Worked problem: the exponents η and ν of the O(N) model at order 1/N, checked near four dimensions

Problem

An N-component field φ in d = 2μ = 4 − ε dimensions, with 0 < ε < 1, has the statistical weight exp(−S), where

S = ½ ∫ d^dx [(∇φ)² + λ(φ² − N/g)].

The field λ is integrated along the imaginary direction and enforces φ² = N/g. The coupling g is proportional to the temperature T. Since S is a pure number, λ has the dimension length⁻², while φ² and 1/g have the dimension length^(2−d).

Write ∫_q for ∫ d^dq/(2π)^d. Fluctuations of λ are restricted to wave numbers below a cutoff Λ. In loops of φ, the divergent constant ∫_q 1/q² is regularised and called 1/g_c, and convergent integrals run over all q. Put t = 1/g_c − 1/g. Measured from the critical point, t is proportional to T − T_c for small t.

Take the scaling laws as premises. The critical propagator is G(k) ∝ k^(η−2). For small t > 0 the correlation length is ξ ∝ t^(−ν), the singular free-energy density is f_s ∝ t^(dν) (hyperscaling), and the susceptibility is χ ∝ t^(−γ), with γ = ν(2 − η).

(a) Derive η and ν to order 1/N.

(b) Check them against the leading Wilson–Fisher results, which hold for small ε at any N:

η_WF = (N + 2)ε²/[2(N + 8)²],  1/ν_WF = 2 − (N + 2)ε/(N + 8).

(c) Evaluate η, ν and γ for N = 100 and ε = 0.2.

(d) For this model, assume ξ = 5 nm at T − T_c = 1 K, and assume that the pure power laws hold from there to T_c. Find ξ at T − T_c = 0.001 K and the factor by which χ grows.

Solution

(a) The saddle point

The Gaussian integral over φ leaves

S_eff = (N/2) Tr ln(−∇² + λ) − ½(N/g) ∫ d^dx λ.

The action is proportional to N, so the expansion in 1/N is an expansion about its saddle point. Set λ = m² + iσ, with m a constant of dimension length⁻¹, and define the pure numbers

K_d = 2/[(4π)^μ Γ(μ)],  A = Γ(2 − μ)/(4π)^μ.

For an isotropic integrand ∫_q becomes K_d ∫ q^(d−1) dq, and

∫_q [1/(q² + m²) − 1/q²] = −[2/(d − 2)] A m^(d−2).

Integration with respect to m² gives the leading free-energy density, in units of k_BT and up to a constant:

f₀ = (N/2){t m² − [4/(d(d − 2))] A m^d}.

At its stationary point in m²,

t = [2/(d − 2)] A m^(d−2),  f₀ = NA m^d/d.  (1)

Thus f₀ has the dimension length⁻ᵈ and varies as t^(d/(d−2)), which gives ν = 1/(d − 2) at N = ∞.

The term of S_eff quadratic in σ is (N/4) ∫_p Π(p)|σ(p)|², so σ has the propagator D(p) = 2/[NΠ(p)]. With a Feynman parameter x,

Π(p) = ∫_q 1/{(q² + m²)[(q + p)² + m²]} = A p^(d−4) F(m²/p²),

F(z) = ∫₀¹ [z + x(1 − x)]^(μ−2) dx.

At z = 0 this is a beta function, F₀ = Γ(μ − 1)²/Γ(2μ − 2).

The exponent η

At the critical point m = 0 and the inverse propagator vanishes at k = 0. The exchange of one σ, subtracted at k = 0, gives

G⁻¹(k) = k² + ∫_p D(p) [1/(p + k)² − 1/p²],

where D(p) = 2p^(4−d)/(NAF₀). For p ≫ k, expand the bracket and average over directions, replacing (p·k)² by p²k²/d. The leading term is (4/d − 1)k²/p⁴. The radial integral is then ∫ dp/p over k ≪ p < Λ, and the logarithmic part of the correction is given by

G⁻¹(k) = k² {1 + [2(4 − d)K_d/(NdAF₀)] ln(Λ/k)}.

The scaling form k²(Λ/k)^η expands to k²[1 + η ln(Λ/k)]. Hence η = η₁/N, with

η₁ = 2(4 − d)K_d/(dAF₀) = −4Γ(2μ − 2)/[Γ(2 − μ)Γ(μ − 1)Γ(μ − 2)Γ(μ + 1)].  (2)

The second form uses Γ(μ − 1) = (μ − 2)Γ(μ − 2). Every factor of the first form is positive, so η₁ > 0.

The exponent ν

The Gaussian integral over σ adds to the free-energy density, up to a constant,

f₁ = ½ ∫_p ln[F(m²/p²)/F₀],  p < Λ.

Because f₀ is stationary, m may be taken from (1) at this order. We need the term m^d ln(Λ/m), which comes from the power z^μ in ln F at small z = m²/p².

Integrating the x derivative of (1 − 2x)[z + x(1 − x)]^(μ−2) from 0 to 1 gives the differential equation

(1 + 4z)F′(z) = 2(d − 3)F(z) − 2z^(μ−2).

Its solution with F(0) = F₀ is found by matching powers of z:

F/F₀ = 1 + 2(d − 3)z + … − {4z^(μ−1)/[(d − 2)F₀]} (1 − 4z/d + …).

For 3 < d < 4, the logarithm of this series contains three powers lower than z^μ. The powers z^(μ−1) and z^(2μ−2) give cutoff-dependent terms proportional to t and t², which are analytic. The power z gives a term proportional to m². Since ∂f₀/∂t = Nm²/2, that term is a shift of the critical point, which we absorb in t. Powers higher than z^μ, and the region p ≲ m, give no logarithm of Λ at order m^d.

The power z^μ arises from the last term displayed in the series and from the cross term between z and z^(μ−1) in the logarithm. Its coefficient is

C = {4/[(d − 2)F₀]} [4/d + 2(d − 3)] = 8(d − 1)/(dF₀).

It contributes ½K_d C m^d ln(Λ/m) to f₁. Adding f₀, and using (2) to eliminate K_d/(AF₀), we obtain

f_s = (NA m^d/d) {1 + [2d(d − 1)η₁/((4 − d)N)] ln(Λ/m)}.

The logarithm lowers the power of m by its coefficient. With m ∝ t^(1/(d−2)) and f_s ∝ t^(dν),

ν = [1/(d − 2)] {1 − 2(d − 1)η₁/[(4 − d)N]}.  (3)

To the same order,

1/ν = d − 2 + θ/N,  θ = 2(d − 1)(d − 2)η₁/(4 − d),  (4)

γ = 2/(d − 2) − [2θ/(d − 2)² + η₁/(d − 2)]/N.  (5)

As d → 3 these results tend to η = 8/(3π²N), ν = 1 − 32/(3π²N) and γ = 2 − 24/(π²N).

(b) The check near four dimensions

Put μ = 2 − ε/2 in (2). Both Γ(2 − μ) and Γ(μ − 2) have a pole at ε = 0. Extracting the two poles gives

η₁ = ε² Γ(2 − ε)/[Γ(3 − ε/2)Γ(1 + ε/2)Γ(1 − ε/2)²] = (ε²/2)[1 − ε/4 + O(ε²)].

Equation (4) then gives θ = 6ε − 13ε²/2 + O(ε³). At leading order in ε,

η = ½ε²/N,  1/ν = 2 − ε + 6ε/N.

In the Wilson–Fisher results, large N gives (N + 2)/(N + 8)² = 1/N + O(1/N²) and (N + 2)/(N + 8) = 1 − 6/N + O(1/N²). These reproduce both expressions, so the two expansions agree in their common terms. Equations (2) and (4) approach the limit as follows:

ε = 0.5:  2η₁/ε² = 0.8097,  θ/(6ε) = 0.5060
ε = 0.1:  2η₁/ε² = 0.9720,  θ/(6ε) = 0.8926
ε = 0.01:  2η₁/ε² = 0.9975,  θ/(6ε) = 0.9892

The ratios 2η₁/ε² and θ/(6ε), which do not depend on N, are plotted over the whole range 0 < ε < 1. Both tend to the Wilson–Fisher value 1 as ε → 0 and fall steadily below it as d decreases towards 3. The ratio for θ falls faster, so at a given ε the leading term in ε is a poorer approximation to θ than to η₁.

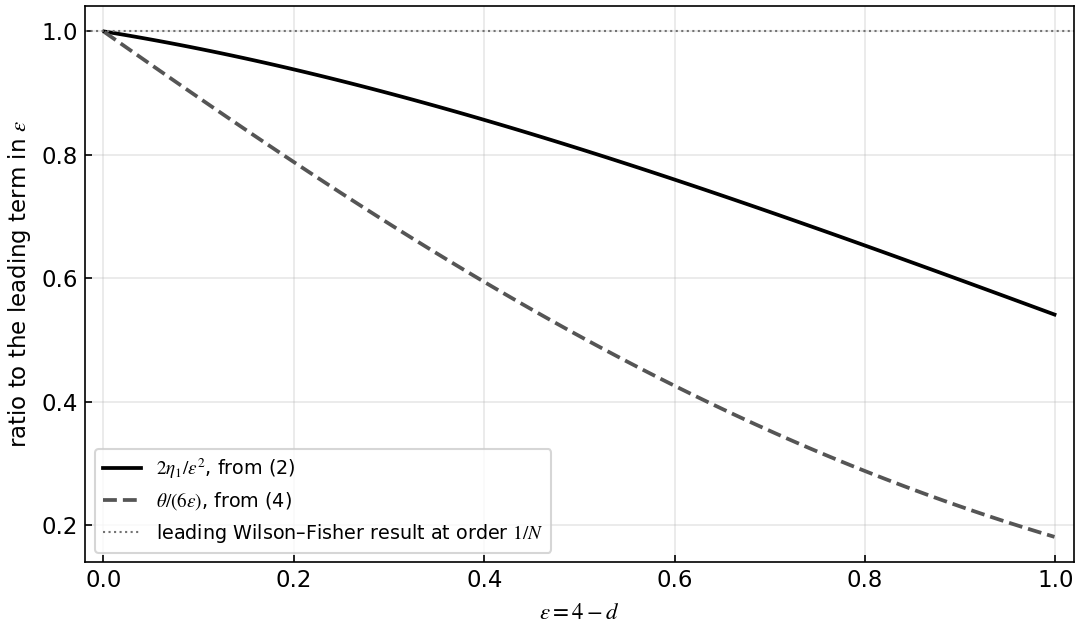

(c) Numerical exponents

For ε = 0.2 we have d = 3.8 and μ = 1.9. The constants are K_d = 0.01696, A = 0.07760 and F₀ = 1.226. Equations (2) and (4) give η₁ = 0.01877 and θ = 0.9458. With N = 100, equations (2), (3) and (5) yield the pure numbers

η = 1.88 × 10⁻⁴,  ν = 0.5526,  γ = 1.1052.

The values at N = ∞ are 0, 0.5556 and 1.1111.

For comparison, ½ε²/N = 2.00 × 10⁻⁴ and η_WF = 1.75 × 10⁻⁴. The ratio of the two truncated expansions factorises:

η/η_WF = (2η₁/ε²) × (N + 8)²/[N(N + 2)] = 0.9383 × 1.144 = 1.073.

The first factor tends to 1 as ε → 0, and the second as N → ∞. Equation (4) gives 1/ν = 1.8095, against 1/ν_WF = 1.8111.

(d) Correlation length and susceptibility

The distance from the critical point falls by the factor b = (1 K)/(0.001 K) = 1000. The model's correlation length becomes

ξ = (5 nm) × b^ν = 227 nm,

and its susceptibility grows by the factor b^γ = 2070. From the same starting values, the N = ∞ exponents give 232 nm and a factor of 2150. The 1/N terms therefore reduce the final correlation length by 2.0 percent and the growth of the susceptibility by 4.0 percent.